## Worked problem: midgap phonon transmission through a five-pair Si/Ge stack

### Statement

A stack of $N$ = 5 pairs of layers lies between two silicon half-spaces. Each pair is a germanium layer (index 1) followed by a silicon layer (index 2). The stacking direction $z$ is the [001] axis of both cubic crystals, and a longitudinal plane wave arrives along it, at normal incidence.

Model every layer as a lossless, linear elastic continuum with flat, perfectly bonded interfaces. The stiffness for this wave is $C=C_{11}$, taken from compiled bulk values. The mass densities $\rho$ are assumed round parameters, so the numerical results are those of the model.

| Layer | $C_{11}$ (GPa), compiled | $\rho$ (kg/m³), assumed |
|---|---|---|
| 1, germanium | 129 (Råsander 2015) | 5300 |
| 2, silicon | 165.64 (Oses 2018) | 2300 |

(a) Find the thicknesses that make each layer a quarter wavelength thick at $f_0$ = 200 GHz.

(b) Derive the energy fraction transmitted at $f_0$ by $N$ such pairs between identical media, and evaluate it. How many pairs bring it below 0.01?

(c) Show that $f_0$ lies at the middle of a stop band, and find the width of that band. What fraction is transmitted if the incident energy flux is spread uniformly over frequencies from 0 to $2f_0$?

(d) Compare the result of (b) with the transmission obtained by adding the intensities of the multiply reflected waves instead of their amplitudes.

### Solution

**(a) Waves and layer thicknesses.** Take the time dependence $e^{-i\omega t}$, with $\omega=2\pi f$. For a displacement amplitude $u(z)$, define the particle velocity $w=-i\omega u$ and the compressive stress $p=-C\,du/dz$. Newton's and Hooke's laws become

$$\frac{dp}{dz}=i\omega\rho\,w,\qquad \frac{dw}{dz}=\frac{i\omega}{C}\,p .$$

In a uniform medium the solution is

$$w=a\,e^{ikz}+b\,e^{-ikz},\qquad p=Z\left(a\,e^{ikz}-b\,e^{-ikz}\right), \tag{1}$$

where $k=\omega/v$, the sound speed is $v=\sqrt{C/\rho}$, and the acoustic impedance is $Z=\rho v=\sqrt{\rho C}$. The time-averaged energy flux along $z$ is

$$\tfrac12\,\mathrm{Re}(p\,w^*)=\tfrac12 Z\left(|a|^2-|b|^2\right). \tag{2}$$

A layer is a quarter wavelength thick at $f_0$ when its thickness is $d=v/(4f_0)$. The data give

| Layer | $v$ (km/s) | $Z$ (MPa s/m) | $d$ (nm) |
|---|---|---|---|
| 1, germanium | 4.93 | 26.15 | 6.17 |
| 2, silicon | 8.49 | 19.52 | 10.6 |

The period is $d_1+d_2$ = 16.8 nm, and the five pairs measure 83.9 nm. At any frequency the two layers have the same phase thickness,

$$\varphi=k_1d_1=k_2d_2=\frac{\pi}{2}\,\frac{f}{f_0}.$$

**(b) Transmission at the design frequency.** Eliminating $a$ and $b$ from Eq. (1) relates the fields on the two faces of layer $j$:

$$\begin{pmatrix}w\\p\end{pmatrix}_{z+d_j}=M_j\begin{pmatrix}w\\p\end{pmatrix}_{z},\qquad M_j=\begin{pmatrix}\cos\varphi & iZ_j^{-1}\sin\varphi\\ iZ_j\sin\varphi&\cos\varphi\end{pmatrix}. \tag{3}$$

At a bonded interface $w$ and $p$ are continuous. One pair therefore has the matrix $P=M_2M_1$, and the stack has $S=P^N$. Each $M_j$ has unit determinant, real diagonal entries and imaginary off-diagonal entries. Multiplication preserves these properties, so

$$S=\begin{pmatrix}s_{11}&is_{12}\\ is_{21}&s_{22}\end{pmatrix},\qquad s_{11}s_{22}+s_{12}s_{21}=1,$$

with all $s_{mn}$ real.

Let both outer media have the impedance $Z_0$. An incident wave of unit velocity amplitude produces a reflected amplitude $r$ at the entrance face and a transmitted amplitude $t$ at the exit face, with no wave returning from beyond the exit:

$$\begin{pmatrix}t\\Z_0t\end{pmatrix}=S\begin{pmatrix}1+r\\Z_0(1-r)\end{pmatrix}.$$

Multiplying by $S^{-1}$ gives

$$1+r=t\,(s_{22}-iZ_0s_{12}),\qquad 1-r=t\,(s_{11}-is_{21}/Z_0), \tag{4}$$

and the sum of these equations yields

$$t=\frac{2}{s_{11}+s_{22}-i\,(Z_0s_{12}+s_{21}/Z_0)}. \tag{5}$$

Because the outer impedances are equal, Eq. (2) makes the transmitted energy fraction $\mathcal T=|t|^2$. Incident and transmitted phonons carry the same energy $\hbar\omega$, so $\mathcal T$ is also the phonon transmission probability.

At $f=f_0$ the phase is $\varphi=\pi/2$, and the pair matrix is diagonal:

$$P=\begin{pmatrix}0&i/Z_2\\ iZ_2&0\end{pmatrix}\begin{pmatrix}0&i/Z_1\\ iZ_1&0\end{pmatrix}=-\begin{pmatrix}e^{\gamma}&0\\0&e^{-\gamma}\end{pmatrix},\qquad \gamma=\ln\frac{Z_1}{Z_2}.$$

Hence $s_{11}=(-1)^Ne^{N\gamma}$, $s_{22}=(-1)^Ne^{-N\gamma}$ and $s_{12}=s_{21}=0$. Equations (4) and (5) give $t=(-1)^N\operatorname{sech}N\gamma$ and $r=-\tanh N\gamma$, which satisfy energy conservation, $|r|^2+|t|^2=1$. The transmitted fraction is

$$\boxed{\;\mathcal T(f_0)=\operatorname{sech}^2\!\left[N\ln\frac{Z_1}{Z_2}\right]\;} \tag{6}$$

Equation (6) holds for lossless quarter-wave layers at normal incidence between identical media. The impedance $Z_0$ has dropped out. Since sech is even, interchanging the two kinds of layer leaves the result unchanged.

For the model stack, $Z_1/Z_2$ = (26.15 MPa s/m)/(19.52 MPa s/m) = 1.340. Thus $\gamma$ = 0.2924 and $N\gamma$ = 1.462, and

$\mathcal T(f_0)$ = **0.194**.

The remaining fraction, 0.806, is reflected.

Written as $4e^{-2N\gamma}/(1+e^{-2N\gamma})^2$, Eq. (6) shows that for large $N$ each added pair multiplies the transmission by a factor tending to $e^{-2\gamma}=(Z_2/Z_1)^2$ = 0.557. A transmission below $\mathcal T_*$ = 0.01 requires

$$N>\frac{\operatorname{arcosh}\left(\mathcal T_*^{-1/2}\right)}{|\gamma|}.$$

The right side equals 10.2, so **11 pairs** are needed. They transmit 0.00641.

**(c) Stop band and broadband transmission.** At a general frequency, Eq. (3) gives the half-trace

$$x=\tfrac12\operatorname{tr}P=\cos^2\varphi-\cosh\gamma\,\sin^2\varphi=1-2\cosh^2(\gamma/2)\,\sin^2\varphi .$$

The eigenvalues $\lambda$ of $P$ obey $\lambda+\lambda^{-1}=2x$. A propagating Bloch wave of the infinite stack needs $|\lambda|=1$, that is $|x|\le1$. Since $x\le1$, the stop bands are the ranges with $x<-1$, or

$$|\cos\varphi|<\tanh\frac{|\gamma|}{2}=\frac{|Z_1-Z_2|}{Z_1+Z_2}.$$

The lowest band is symmetric about $\varphi=\pi/2$, so $f_0$ is its midgap frequency. Its full width is

$$\Delta f=\frac{4f_0}{\pi}\arcsin\frac{|Z_1-Z_2|}{Z_1+Z_2}. \tag{7}$$

Here $\Delta f$ = **37.1 GHz**, and the band extends from 181.5 GHz to 218.5 GHz.

For the finite stack, Eq. (5) and the unit determinant give

$$\frac1{\mathcal T}-1=\tfrac14\left[(s_{11}-s_{22})^2+(Z_0s_{12}-s_{21}/Z_0)^2\right]. \tag{8}$$

The Cayley–Hamilton theorem, $P^2=2xP-\mathbb 1$, leads by induction to

$$P^N=U_{N-1}(x)\,P-U_{N-2}(x)\,\mathbb 1,$$

where the Chebyshev polynomials of the second kind are defined by $U_{-1}=0$, $U_0=1$ and $U_{n+1}=2xU_n-U_{n-1}$. The multiple of the unit matrix contributes nothing to the right side of Eq. (8), which is therefore $U_{N-1}^2$ times its value for one pair.

In silicon surroundings $Z_0=Z_2$, and the silicon layer of a single pair changes the phase of $t$ but not its modulus. The one-pair value then follows from inserting $M_1$ into Eq. (8), and it is $\sinh^2\gamma\,\sin^2\varphi$. Consequently

$$\mathcal T(f)=\frac{1}{1+\sinh^2\gamma\,\sin^2\varphi\;U_{N-1}^2(x)}, \tag{9}$$

with $U_4(x)=16x^4-12x^2+1$ for five pairs. At midgap $x=-\cosh\gamma$ and $U_{N-1}^2=\sinh^2N\gamma/\sinh^2\gamma$, which recovers Eq. (6).

Equation (9) is symmetric about $\varphi=\pi/2$. A flux spread uniformly from 0 to $2f_0$ is thus transmitted in the fraction

$$\overline{\mathcal T}=\frac{2}{\pi}\int_0^{\pi/2}\mathcal T\,d\varphi .$$

Numerical integration gives $\overline{\mathcal T}$ = **0.870**, which is 4.49 times the midgap value. The stop band occupies 9.27 % of this frequency interval.

**(d) Adding intensities.** At a single interface from silicon into germanium, continuity requires $1+r=t$ and $Z_2(1-r)=Z_1t$, so $r=-\tanh(\gamma/2)$. The reflected energy fraction, the same from either side, is $\mathcal R=\tanh^2(\gamma/2)$ = 0.0211.

For two lossless reflectors A and B, the geometric series of reflected intensities sums to $\mathcal T_{AB}=\mathcal T_A\mathcal T_B/(1-\mathcal R_A\mathcal R_B)$. With $\mathcal R=1-\mathcal T$ for each, this becomes

$$\frac1{\mathcal T_{AB}}-1=\left(\frac1{\mathcal T_A}-1\right)+\left(\frac1{\mathcal T_B}-1\right).$$

The quantity $1/\mathcal T-1$ therefore adds from one reflector to the next. The $N$ germanium layers have $2N$ interfaces with silicon, each contributing $\sinh^2(\gamma/2)$, so

$$\mathcal T_{\rm inc}=\frac{1}{1+2N\sinh^2(\gamma/2)}. \tag{10}$$

For five pairs $\mathcal T_{\rm inc}$ = **0.823**, which is 4.25 times the coherent midgap value. With intensities added, $1/\mathcal T-1$ is proportional to the number of pairs, and so to the thickness of the stack. With amplitudes added at midgap it equals $\sinh^2N\gamma$, which grows exponentially with thickness at large $N$.

One deep dip, reaching 0.194 at $f_0$ = 200 GHz, dominates the spectrum $\mathcal T(f)$ of Eq. (9), plotted from 0 to $2f_0$ for five pairs in silicon. The dip is wider than the stop band of the infinite stack, whose edges are marked at 181.5 GHz and 218.5 GHz. Only within this dip does the coherent transmission fall below the frequency-independent $\mathcal T_{\rm inc}$ = 0.823; on either side it oscillates above that level and reaches unity at the zeros of $U_4(x)$.

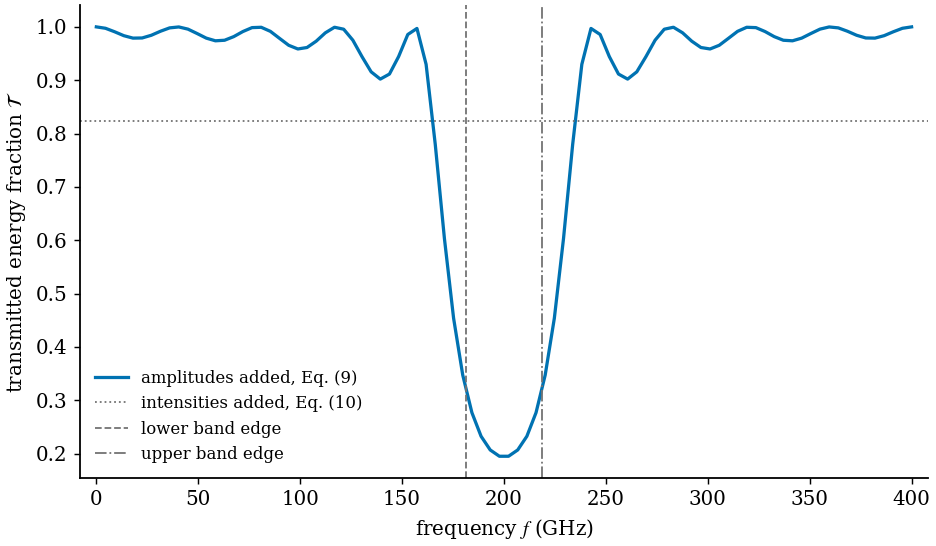

